\section*{Film strain from curved bonding: when the handle does not return flat}

Two flat wafers of thicknesses $h_1$ and $h_2$, bonded at spherical curvature $k_0$, lock in a relative face strain $\Delta=(h_1+h_2)k_0/2$. If wafer 1 is thinned to a film and wafer 2, the handle, returns flat and unstrained, the film carries all of it. Here we drop that assumption.

\subsection*{Premises}

Both wafers are (001) plates of one cubic crystal, stress-free when flat. We use linear elastic thin-plate theory (deflections small compared with the thickness, points far from the rim) at one temperature. The wafers slide freely before bonding and do not slip afterwards. Thinning adds no stress.

The in-plane strain $\varepsilon$ is equibiaxial and positive in tension. Zero normal stress gives $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$, so the in-plane stress is $M\varepsilon$ with
\begin{equation}
M=C_{11}+C_{12}-2C_{12}^2/C_{11}.
\end{equation}
Wafer 1 occupies $0<z<h_1$ and the handle $-h_2<z<0$. Curvature is positive when wafer 1 is on the convex side.

\subsection*{Where the assumption enters}

Before bonding, each wafer bends about its own midplane:
\begin{equation}
\varepsilon_1=k_0(z-h_1/2),\qquad \varepsilon_2=k_0(z+h_2/2).
\end{equation}
Later deformation adds the same linear function of $z$ to both, so the jump at the bond persists:
\begin{equation}
\varepsilon_1=e+kz-\Delta,\qquad \varepsilon_2=e+kz.
\end{equation}
Here $k$ is the current curvature and $e$ the handle's strain at the bond.

The assumption sets $e=k=0$. Then $\varepsilon_1=-\Delta$: compressive for a film from the convex side, tensile for one from the concave side. For film thickness $t$, this leaves an unbalanced force $-M\Delta t$ per unit length, so it describes the limit $t\to0$.

\subsection*{The correction}

In a free stack the net force and moment vanish. Integrating $M\varepsilon$ and $M\varepsilon z$ over $-h_2<z<t$ gives
\begin{align}
e(t+h_2)+\tfrac12k(t^2-h_2^2)&=\Delta t,\\
\tfrac12e(t^2-h_2^2)+\tfrac13k(t^3+h_2^3)&=\tfrac12\Delta t^2.
\end{align}
With $\eta=t/h_2$, the solution is
\begin{equation}
e=\Delta\,\frac{\eta(4-\eta+\eta^2)}{(1+\eta)^3},\qquad
k=\frac{6\Delta}{h_2}\,\frac{\eta}{(1+\eta)^3}.
\end{equation}
The mean film strain, $\bar\varepsilon_1=e+kt/2-\Delta$, becomes
\begin{equation}
\bar\varepsilon_1=-\Delta\,\frac{1-\eta+\eta^2}{(1+\eta)^3}
=-\Delta\left[1-4\eta+O(\eta^2)\right].
\end{equation}
The first correction thus reduces the strain magnitude by the fraction $4t/h_2$. One quarter of this comes from the handle's midplane strain, $e-kh_2/2\simeq\eta\Delta$, and three quarters from its bending, $kh_2/2\simeq3\eta\Delta$. The strain variation across the film, $kt$, is of second order.

The full fractional loss $\delta=1+\bar\varepsilon_1/\Delta$ depends on $\eta$ alone. It lies below the first-order value, because
\begin{equation}
4\eta-\delta=\frac{\eta^2(10+11\eta+4\eta^2)}{(1+\eta)^3}>0.
\end{equation}

\subsection*{Size for a germanium film}

Take two 350~$\mu$m germanium wafers with an assumed (001) orientation and an assumed bonding curvature of 0.1~m$^{-1}$. The compiled values $C_{11}=129$~GPa and $C_{12}=48$~GPa (Råsander 2015) give $M=141$~GPa. In this model $\Delta=35$~ppm, and the flat-handle film stress is $-4.94$~MPa. Freeing the handle gives:

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ ($\mu$m) & $4\eta$ (\%) & $\delta$ (\%) & $M\bar\varepsilon_1$ (MPa) & $k/k_0$\\
\hline
1 & 1.14 & 1.13 & $-4.89$ & 0.0170\\
10 & 11.4 & 10.7 & $-4.42$ & 0.158\\
35 & 40 & 31.6 & $-3.38$ & 0.451\\
\hline
\end{tabular}
\end{center}

Since $\delta<4t/h_2$, the loss stays below 1\,\% for films thinner than 0.875~$\mu$m. A 10~$\mu$m film loses 10.7\,\% of the locked-in strain, and the stack retains 15.8\,\% of the bonding curvature.

The full loss $\delta$ follows the first-order line $4t/h_2$ for thin films and bends below it as $t$ grows, reaching 87.5\,\% for the unthinned pair. The retained curvature $k/k_0$ also rises linearly at first, but peaks at 88.9\,\% where $t=h_2/2$. All three curves are plotted against film thickness for initial wafer thicknesses $h_1=h_2=350$~$\mu$m, and none depends on $k_0$ or the elastic constants.

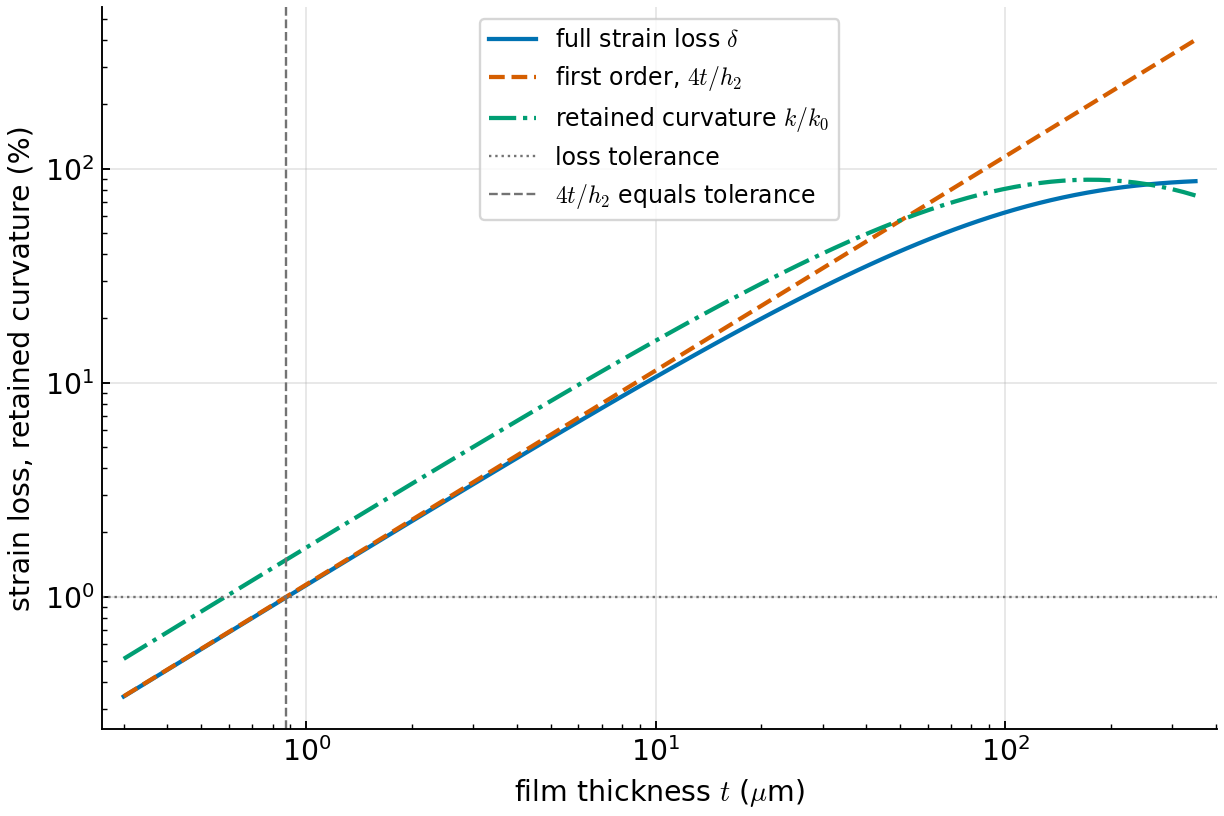

